\section*{Small-angle inversion across a rainbow: $\mathrm{K^+}$ on $\mathrm{O_2}$}

\textbf{Conventions.} $E$ is the relative kinetic energy, $\theta$ the centre-of-mass deflection angle (positive for repulsion), $b$ the impact parameter. Scattering is classical and elastic. The reduced variables are
\begin{equation}
\tau=E\theta,\qquad \rho=\theta\sin\theta\,\frac{d\sigma}{d\Omega}.
\end{equation}
At fixed $b>0$, $\tau=\tau_0(b)+\tau_1(b)/E+\cdots$; this page keeps $\tau_0$ and the matching limit $\rho_0$. A detector records $|\tau|$, so $\rho_0$ is a function of $|\tau|$.

\textbf{Model.} $\mathrm{O_2}$ is replaced by a spherical target with
\begin{equation}
V(r)=\varepsilon\left[(r_m/r)^8-2(r_m/r)^4\right],
\end{equation}
with assumed well depth $\varepsilon=0.1$ eV and assumed minimum position $r_m=3$ \AA. We want $V$ on the repulsive wall, at $r=2.25$ \AA.

\subsection*{Wrong attempt (do not copy)}

Treat $b(\tau)$ as one decreasing function with $b\to0$ as $\tau\to\infty$. Then $\rho_0=-\tfrac12\,db^2/d\ln\tau$, and integration gives
\begin{equation}
b_w^2(\tau)=2\int_\tau^\infty\rho_0(\tau')\,\frac{d\tau'}{\tau'}.
\label{eq:wrong}
\end{equation}
Invert this to $\tau_w(b)$ and transform:
\begin{equation}
V_w(r)=\frac2\pi\int_r^\infty\frac{\tau_w(b)\,db}{\sqrt{b^2-r^2}}.
\end{equation}
The wrong answer is $V_w=0.504$ eV.

\subsection*{Symptom}

$\rho_0$ diverges as $|\tau|$ rises to a value $\tau_r$, but is finite just above it. Hence $d\tau_w/db$ is zero on one side of a point $b_k$ and nonzero on the other. A smooth $V$ with decaying derivatives cannot do this: setting $r=b\cosh y$ in (\ref{eq:tau0}) gives
\begin{equation}
\tau_0(b)=-b\int_0^\infty V'(b\cosh y)\,dy,
\end{equation}
whose slope is continuous. Also, $\tau_w>0$ makes $V_w>0$ at every $r$, so the well has vanished.

\subsection*{Faulty line}

Equation (\ref{eq:wrong}) is at fault. Below $\tau_r$, three impact parameters feed the same $|\tau|$, and their contributions to $\rho_0$ were integrated as if they came from one.

\subsection*{Mended derivation}

\textbf{Deflection.} On the straight path $r^2=b^2+v^2t^2$ the transverse impulse is $-(2b/v)\int_b^\infty V'(r)\,dr/\sqrt{r^2-b^2}$. Divide by $\mu v$ and use $\mu v^2=2E$:
\begin{equation}
\tau_0(b)=-b\int_b^\infty\frac{V'(r)\,dr}{\sqrt{r^2-b^2}}.
\label{eq:tau0}
\end{equation}

\textbf{Cross section.} Each branch $b_j$ contributes $b_j/(\sin\theta\,|d\theta/db_j|)$ to $d\sigma/d\Omega$, so
\begin{equation}
\rho_0(|\tau|)=\frac12\sum_j\left|\frac{db_j^2}{d\ln|\tau|}\right|.
\end{equation}
Neither $\tau_0(b)$ nor $\rho_0$ contains $E$. For a target at rest in the laboratory, $E_L=E(m_1+m_2)/m_2$ and, to leading order, $\theta_L=\theta m_2/(m_1+m_2)$. Thus $E_L\theta_L=E\theta$, and $\rho=(\theta/2\pi)\,|d\sigma/d\theta|$ is unchanged too.

\textbf{Inversion.} Insert (\ref{eq:tau0}) into the transform below and exchange the integrations. The inner integral is
\begin{equation}
\int_r^{r'}\frac{b\,db}{\sqrt{(b^2-r^2)(r'^2-b^2)}}=\frac\pi2,
\end{equation}
and $V(\infty)=0$ then gives
\begin{equation}
V(r)=\frac2\pi\int_r^\infty\frac{\tau_0(b)\,db}{\sqrt{b^2-r^2}}.
\label{eq:inv}
\end{equation}
This needs the \emph{signed} $\tau_0(b)$. Equation (\ref{eq:wrong}) gives $b(\tau)$ if a single branch, with $b\to0$ as $\tau\to\infty$, contributes to $\rho_0(\tau')$ at every $\tau'>\tau$.

\textbf{Branches.} With $u=(r_m/b)^4$ and $c_n=\sqrt\pi\,\Gamma(\tfrac{n+1}2)/\Gamma(\tfrac n2)$,
\begin{equation}
\tau_0=\varepsilon(c_8u^2-2c_4u).
\end{equation}
The minimum is at $u_r=c_4/c_8$, where $\tau_0=-\tau_r$ and $\tau_r=\varepsilon c_4^2/c_8$. Writing $s=|\tau|/\tau_r$,
\begin{equation}
u_1=u_r(1+\sqrt{1+s}),\qquad u_{2,3}=u_r(1\pm\sqrt{1-s}).
\end{equation}
Branch 1 is repulsive; branches 2 (upper sign) and 3 are attractive and exist for $s\le1$. Equation (\ref{eq:wrong}) therefore returned
\begin{equation}
b_w^2=b_1^2+b_3^2-b_2^2\qquad(s<1).
\end{equation}
By construction $\tau_w$ reproduces $\rho_0$, so refitting $\rho_0$ cannot expose the slip: the branch assignment is separate input. Given it, use $\tau_0>0$ on branch 1 and $\tau_0<0$ on branches 2 and 3 in (\ref{eq:inv}). The result is $V=0.367$ eV.

\subsection*{Size of the error}

The rainbow lies at $\tau_r=0.162$ eV, or $3.23$ mrad at $E=50$ eV to leading order. Let $A_j=\operatorname{arcosh}(b_j/r)$. Integrating both transforms by parts and subtracting gives, for $r<b_k=b_1(\tau_r)$,
\begin{equation}
V_w-V=\frac2\pi\int_0^{\tau_r}\left(A_w-A_1+A_3-A_2\right)d\tau.
\end{equation}
This is positive, because $b_w>b_1$ and $b_3>b_2$. Here $b_k=2.64$ \AA, and the error is $0.138$ eV, or $37.5$\% of the model's $V$. The wall value is wrong even though $b_w(\tau)$ is correct at $b=r$, because the transform collects every $b>r$.

The potential obtained from each inversion is plotted against $r$, with $\varepsilon=0.1$ eV and $r_m=3$ \AA{} held fixed. The correct $V$ crosses zero at $r=2.52$ \AA{} and enters the well, while $V_w$ lies above it over the whole range shown and stays positive.

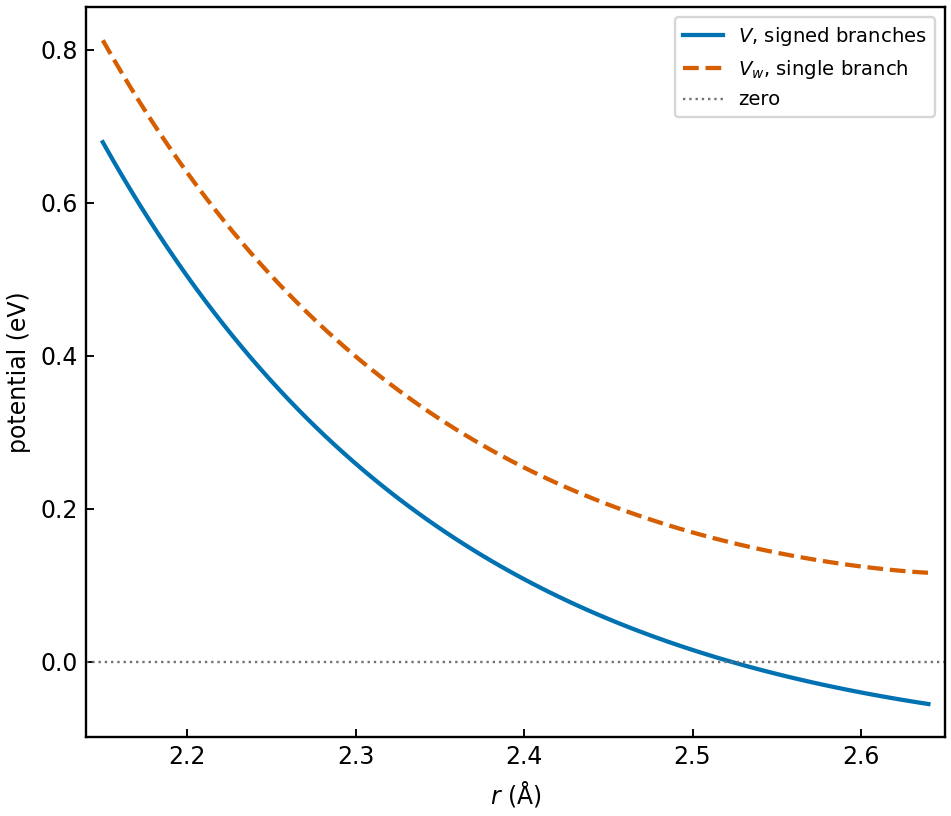

